# Largest waviness closed by anodic electrostatic pressure

A conducting semiconductor wafer and a glass wafer with mobile cations are pressed together by the electrostatic attraction of anodic bonding. If their relative waviness has amplitude $A$ and wavelength $\lambda$, the fully closed interface can carry its load without adhesion when

$$A\le A_{\max}=\frac{\varepsilon_r e N V\lambda}{\pi E^*}.$$

One Fourier mode of waviness gives this limit in closed form. The sections below derive it, put in numbers, and compare it with arbitrary openings of the interface.

## Model and conventions

- The unloaded gap is $g_0(x)=A(1-\cos\theta)$ with $\theta=2\pi x/\lambda$. Crests touch at $\theta=0$, and the troughs at $\theta=\pi$ have depth $H$, the peak-to-valley height. So $A=H/2$.
- Both wafers are linear elastic half-spaces in plane strain, with small slopes and no friction. Their combined modulus is $1/E^*=(1-\nu_1^2)/E_1+(1-\nu_2^2)/E_2$.
- The semiconductor is the anode and supplies no cations to the glass. Next to it, the glass is fully depleted of singly charged cations to a depth $x_d$, which leaves the fixed charge density $-eN$. The rest of the glass is neutral and free of field.
- The voltage $V$ is constant, and the ions are in their steady state at every gap. The gap is a vacuum.
- Gap and depletion layer are treated as one-dimensional at each $x$, and the attraction acts as a surface traction. This takes $x_d\ll\lambda$.
- There is no external load and no adhesion. Contact pressure is positive in compression and cannot be negative.

Angle brackets $\langle\cdot\rangle$ denote the average over one wavelength.

## Step 1: the electrostatic pressure

At depth $y$ in the depletion layer the field has magnitude $eN(x_d-y)/(\varepsilon_r\varepsilon_0)$. In the gap it is $eNx_d/\varepsilon_0$. Adding the two voltage drops gives

$$V=\frac{eNx_d^2}{2\varepsilon_r\varepsilon_0}+\frac{eNx_d\,g}{\varepsilon_0}.$$

In the contact limit $g\to0$ the depletion width is

$$x_0=\sqrt{\frac{2\varepsilon_r\varepsilon_0V}{eN}}.$$

The attraction per area is $\varepsilon_0/2$ times the squared gap field, so its contact limit is

$$p_0=\frac{(eNx_0)^2}{2\varepsilon_0}=\varepsilon_r eNV.$$

For a finite gap, set $s=\varepsilon_r g/x_0$. The positive root of the voltage equation is $x_d=x_0(\sqrt{1+s^2}-s)$, and therefore

$$p(g)=p_0\left(\sqrt{1+s^2}-s\right)^2.$$

The bracket equals $1/(\sqrt{1+s^2}+s)$, so the pressure falls as the gap grows.

## Step 2: the elastic cost of one mode

Let a pressure $\sigma\cos qx$ act on one half-space, with $q=2\pi/\lambda$ and $z$ pointing into the solid. The Airy stress function

$$\phi=\frac{\sigma}{q^2}(1+qz)e^{-qz}\cos qx$$

is biharmonic. It gives the normal stress $\sigma_{zz}=\partial_x^2\phi=-\sigma\cos qx$ at the surface, and no shear stress there. With $\sigma_{xx}=\partial_z^2\phi$, the plane-strain law is

$$\epsilon_{zz}=\frac{1+\nu}{E}\left[(1-\nu)\sigma_{zz}-\nu\sigma_{xx}\right].$$

The displacement vanishes at great depth, so the surface moves into the solid by

$$u=-\int_0^\infty\epsilon_{zz}\,dz=\frac{2(1-\nu^2)}{Eq}\,\sigma\cos qx.$$

Adding both bodies gives a relative opening $2\sigma\cos qx/(E^*q)$. To flatten $g_0$, this opening must equal $A\cos qx$. The required pressure amplitude is

$$p^*=\frac{E^*qA}{2}=\frac{\pi E^*A}{\lambda}.$$

## Step 3: two points decide

In the closed state the attraction is $p_0$ everywhere. Force balance fixes the mean contact pressure at $p_0$, and flattening adds the mode found above:

$$p_c(\theta)=p_0+p^*\cos\theta.$$

The crest carries $p_0+p^*$ and the trough carries $p_0-p^*$. The trough value is the minimum. It is non-negative when $p^*\le p_0$, which is $A\le A_{\max}$.

For a larger amplitude the trough would need tension. Without adhesion it opens, so $A\le A_{\max}$ is necessary for full closure. This step uses the closed state, where $g=0$, and needs no condition on the size of $H$.

The force balance of the closed state, $p_c=p_0+p^*\cos\theta$, is plotted over one wavelength in units of $p_0$, for three amplitudes with $p^*/p_0=A/A_{\max}$. All three curves have the same mean, and the trough at $x/\lambda=1/2$ is the first point to reach zero, at $A=A_{\max}$. For the largest amplitude the pressure is negative around the trough, where the flat interface would need tension.

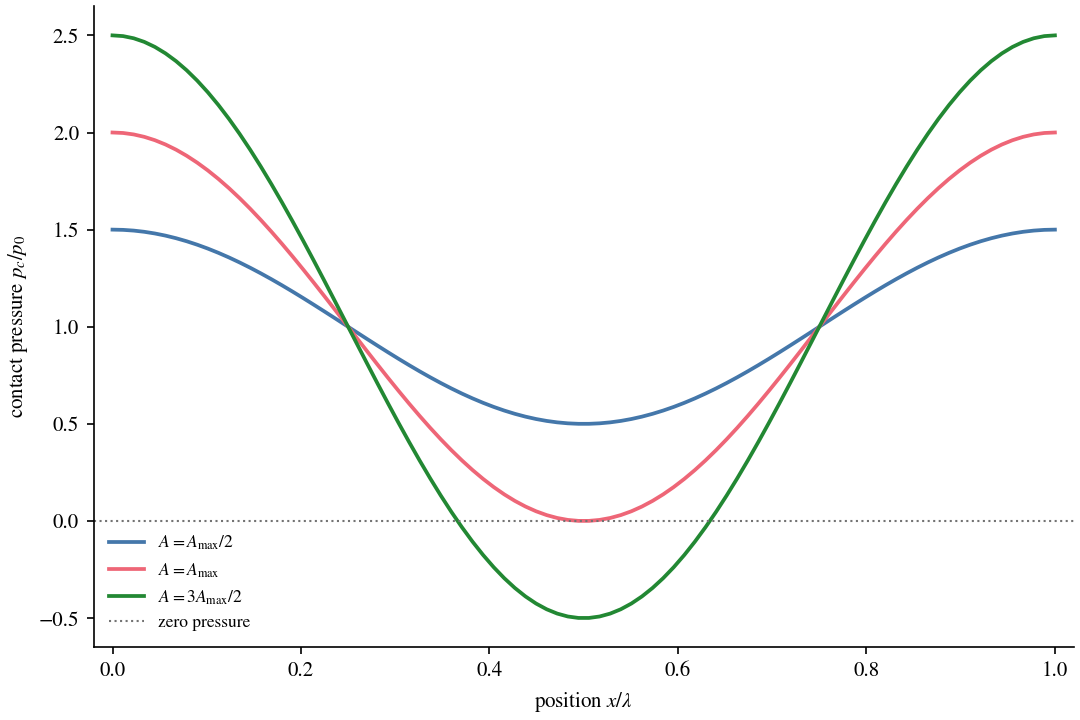

## Numbers for a model pair

The given conditions are $V=$ 200 V and $\lambda=$ 100 µm. The material parameters are assumed, so the results belong to this model pair:

| Assumed parameter | Value |
|---|---|
| Relative permittivity of the glass, $\varepsilon_r$ | 6 |
| Depleted cation density, $N$ | 10¹⁶ $\mathrm{cm^{-3}}$ |
| Semiconductor, $E_1$ and $\nu_1$ | 160 GPa and 0.25 |
| Glass, $E_2$ and $\nu_2$ | 60 GPa and 0.2 |

They give:

| Result | Value |
|---|---|
| Combined modulus $E^*$ | 45.7 GPa |
| Depletion width in contact $x_0$ | 3.64 µm |
| Ratio $x_0/\lambda$ | 0.0364 |
| Contact-limit pressure $p_0$ | 1.92 MPa |
| Largest amplitude $A_{\max}$ | 1.34 nm |
| Largest peak-to-valley height $H_{\max}$ | 2.68 nm |

Two given amplitudes show both sides of the limit. The pressures are those of an interface held flat:

| $A$ (nm) | $p^*$ (MPa) | Crest (MPa) | Trough (MPa) | Closed state |
|---|---|---|---|---|
| 1 | 1.44 | 3.36 | 0.485 | allowed |
| 2 | 2.87 | 4.80 | −0.952 | trough opens |

## Comparison: how many modes may the opening have?

The waviness has one mode, but an opening of the interface can have many. Let a small gap $w(\theta)\ge0$ appear in the closed state. To first order, the energy per area changes by

$$\delta U=\langle p_c w\rangle=p_0\langle w\rangle+p^*\langle w\cos\theta\rangle.$$

The closed state resists this opening if $\delta U\ge0$.

**One harmonic.** Take $w=b(1-\cos\theta)$ with $0\le b\le A$, and keep the pressure at $p_0$. Including the elastic term of second order,

$$\Delta U=b\left(p_0-\frac{p^*}{2}\right)+\frac{E^*q\,b^2}{8}.$$

This opening is resisted for $p^*/2\le p_0$, which is up to twice the correct amplitude limit. The trial gap is spread over the whole wavelength and cannot open the trough alone.

**Up to $n$ harmonics.** By the Fejér–Riesz theorem, every non-negative trigonometric polynomial of degree at most $n$ can be written as

$$w=\left|\sum_{k=0}^{n}c_ke^{ik\theta}\right|^2.$$

Then $\langle w\rangle=\sum_k|c_k|^2$ and $\langle w\cos\theta\rangle=c^\dagger Tc$. The matrix $T$ has $n+1$ rows, with $1/2$ next to the diagonal and zeros elsewhere. Its lowest eigenvalue is $-\cos[\pi/(n+2)]$, so resistance to all these openings requires

$$A\le A_n=\frac{A_{\max}}{\cos[\pi/(n+2)]}.$$

| $n$ | $A_n/A_{\max}$ | $A_n$ (nm) |
|---|---|---|
| 1 | 2 | 2.68 |
| 2 | 1.41 | 1.89 |
| 10 | 1.04 | 1.38 |

As $n\to\infty$, $A_n\to A_{\max}$. The one-harmonic energy test would pass the amplitude of 2 nm, while two harmonics detect its opening. The pointwise condition $p_c\ge0$ covers all openings at once, which is why one mode of waviness and the trough pressure suffice.

## When does the pair close from the open state?

An allowed closed state must also be reached, and the attraction is weaker across an open gap. Let $K$ be the elastic operator that turns a relative displacement into pressure. It multiplies harmonic $m$ by $E^*mq/2$ and gives zero for a constant. For a gap $w$, the energy per area is

$$U[w]=\tfrac12\langle(w-g_0)K(w-g_0)\rangle+\left\langle\int_0^{w}p(g)\,dg\right\rangle.$$

Shrink the gap as $(1-t)w$. Since $K(-g_0)=p^*\cos\theta$, the slope at $t=0$ is

$$\frac{dU}{dt}=-\langle p(w)w\rangle-p^*\langle w\cos\theta\rangle-\langle wKw\rangle.$$

For gaps up to $H$, $p(w)\ge p(H)$. Together with $\cos\theta\ge-1$ this gives

$$\frac{dU}{dt}\le-\left[p(H)-p^*\right]\langle w\rangle-\langle wKw\rangle.$$

If $p(H)\ge p^*$, the right side is not positive. It can vanish for a non-zero gap when $w$ is constant, but then the slope itself is $-p(w)w<0$. Hence every open gap profile that nowhere exceeds $H$ lowers its energy by shrinking. This includes the unloaded profile $g_0$ and all profiles on its straight path to closure.

The sufficient condition has a compact form. Define $\beta=2\varepsilon_rA_{\max}/x_0$ and $A=r^2A_{\max}$. Then $p(H)=p^*$ reads $\sqrt{1+\beta^2r^4}-\beta r^2=r$. Moving $\beta r^2$ to the right and squaring gives

$$r^2+2\beta r^3=1.$$

Its positive root $r_s$ sets the guaranteed amplitude $A_s=r_s^2A_{\max}$. For small $\beta$, $A_s\approx A_{\max}(1-2\beta)$. The two limits therefore merge when $H_{\max}\ll x_0/\varepsilon_r$.

For the model pair, $x_0/\varepsilon_r$ is 607 nm and $\beta$ is 0.00441. The guaranteed amplitude is 1.326 nm, against $A_{\max}=$ 1.338 nm. The amplitude of 1 nm lies below both, so that pair closes fully.

## Result to use

- **Above $A_{\max}$:** full closure is impossible under the stated premises.
- **Up to $A_s$:** the unloaded pair closes fully.
- **Between $A_s$ and $A_{\max}$:** the closed state is in force balance, but the energy argument does not guarantee that the pair reaches it.

For $H_{\max}\ll x_0/\varepsilon_r$ the middle interval shrinks relative to $A_{\max}$, and the criterion becomes $A\le\varepsilon_r eNV\lambda/(\pi E^*)$.